## Appendix: Response of the power limit of a GPU with memory dies

**Premises.** Each chip is isothermal, with power $P_i\ge0$ and steady temperature rise $\theta_i$ above a common coolant. Heat flows through constant, nonnegative conductances: $g_i$ from chip $i$ to the coolant and $k_{ij}=k_{ji}$ between chips. Every chip has a conducting path to the coolant, so $\theta=RP$ with an invertible matrix $R$. A node without a source, with conductances $a_i$ to its neighbours (coolant included), can be replaced by the nonnegative conductances $a_ia_j/\sum_l a_l$ between them.

**Bound.** The heat balance is

$$P_i=g_i\theta_i+\sum_{j\ne i}k_{ij}(\theta_i-\theta_j).$$

In the sum over chips the exchange terms cancel in pairs. With $\theta_i\le D$,

$$\sum_iP_i=\sum_ig_i\theta_i\le D\sum_ig_i=D\sum_{i,j}(R^{-1})_{ij}.$$

The last step holds because row $i$ of $R^{-1}$ sums to $g_i$. Setting every $\theta_i=D$ reaches the bound, with powers $P_i=g_iD\ge0$.

**Question.** A model GPU is coupled to each of four memory dies by $k$ = 0.2 W/K; the memory dies are not coupled to each other. The conductances to the coolant are $g_G$ = 8 W/K for the GPU and $g_M$ = 0.5 W/K for each memory die. The common limit is $D$ = 50 K. These four values are assumed. How does the greatest total power respond to each change, made alone?

- (a) $k$ is doubled.
- (b) $g_G$ increases by $\Delta g$ = 0.8 W/K.
- (c) The memory limit falls by $\delta$ = 10 K; the GPU limit stays.
- (d) Each memory die may dissipate at most $p$ = 10 W.

**Prediction by reasoning.**

- (a) No change: at equal temperatures no heat crosses $k$.
- (b) A rise, all of it in GPU power: the added path leads from the GPU to the coolant.
- (c) A fall: the memory dies pass less heat to the coolant. GPU power nevertheless rises, because heat now flows from the GPU into the cooler dies.
- (d) A fall, but by less than the memory power removed: the capped dies run cooler and carry away some GPU heat.

**Calculation.** Initially the greatest total is $D(g_G+4g_M)$ = 500 W, with 400 W in the GPU and 25 W in each memory die.

For (b), the total gains $D\,\Delta g$.

For (c), the sum $\sum_i g_i\theta_i$ is greatest with each chip at its own limit, provided the powers are nonnegative. The balances give

$$\Delta P_G=4k\delta,\qquad \Delta P_M=-(g_M+k)\delta,\qquad \Delta P_{\rm tot}=-4g_M\delta.$$

Each memory die retains 18 W, so the allocation is allowed.

For (d), $P_M\le p$ requires $\theta_M\le(p+k\theta_G)/(g_M+k)$. This bound grows with $\theta_G$, so the total is greatest at $\theta_G=D$ and $P_M=p$. Since $p<g_MD$, the memory dies then lie below the limit by

$$x=D-\theta_M=\frac{g_MD-p}{g_M+k}.$$

Hence $\Delta P_G=4kx$ and $\Delta P_{\rm tot}=-4g_Mx$, with $x$ = 21.4 K.

| Change | Total (W) | GPU (W) | Each memory die (W) |
|---|---:|---:|---:|
| (a) | 0 | 0 | 0 |
| (b) | +40 | +40 | 0 |
| (c) | −20 | +8 | −7 |
| (d) | −42.9 | +17.1 | −15 |

In (d) the GPU regains the fraction $k/(g_M+k)$ = 0.286 of the memory power removed.

The greatest total power under the common limit is compared with the totals after changes (c) and (d) as the coupling $k$ varies, with $g_G$ = 8 W/K, $g_M$ = 0.5 W/K, $D$ = 50 K, $\delta$ = 10 K and $p$ = 10 W held fixed. The first total and that of (c) do not depend on $k$, whereas that of (d) rises with $k$, because the GPU regains a larger fraction of the memory power removed. Below $k$ = 1.0 W/K the power cap costs more than the lower memory limit, above it less.

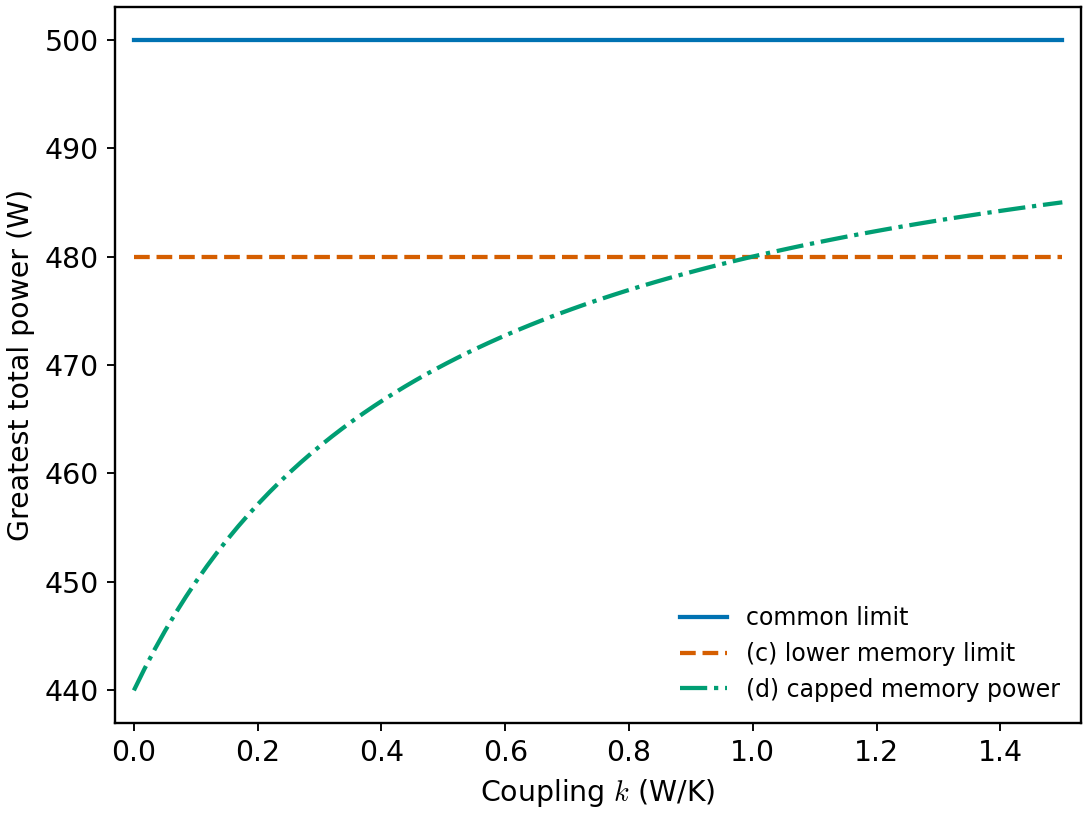

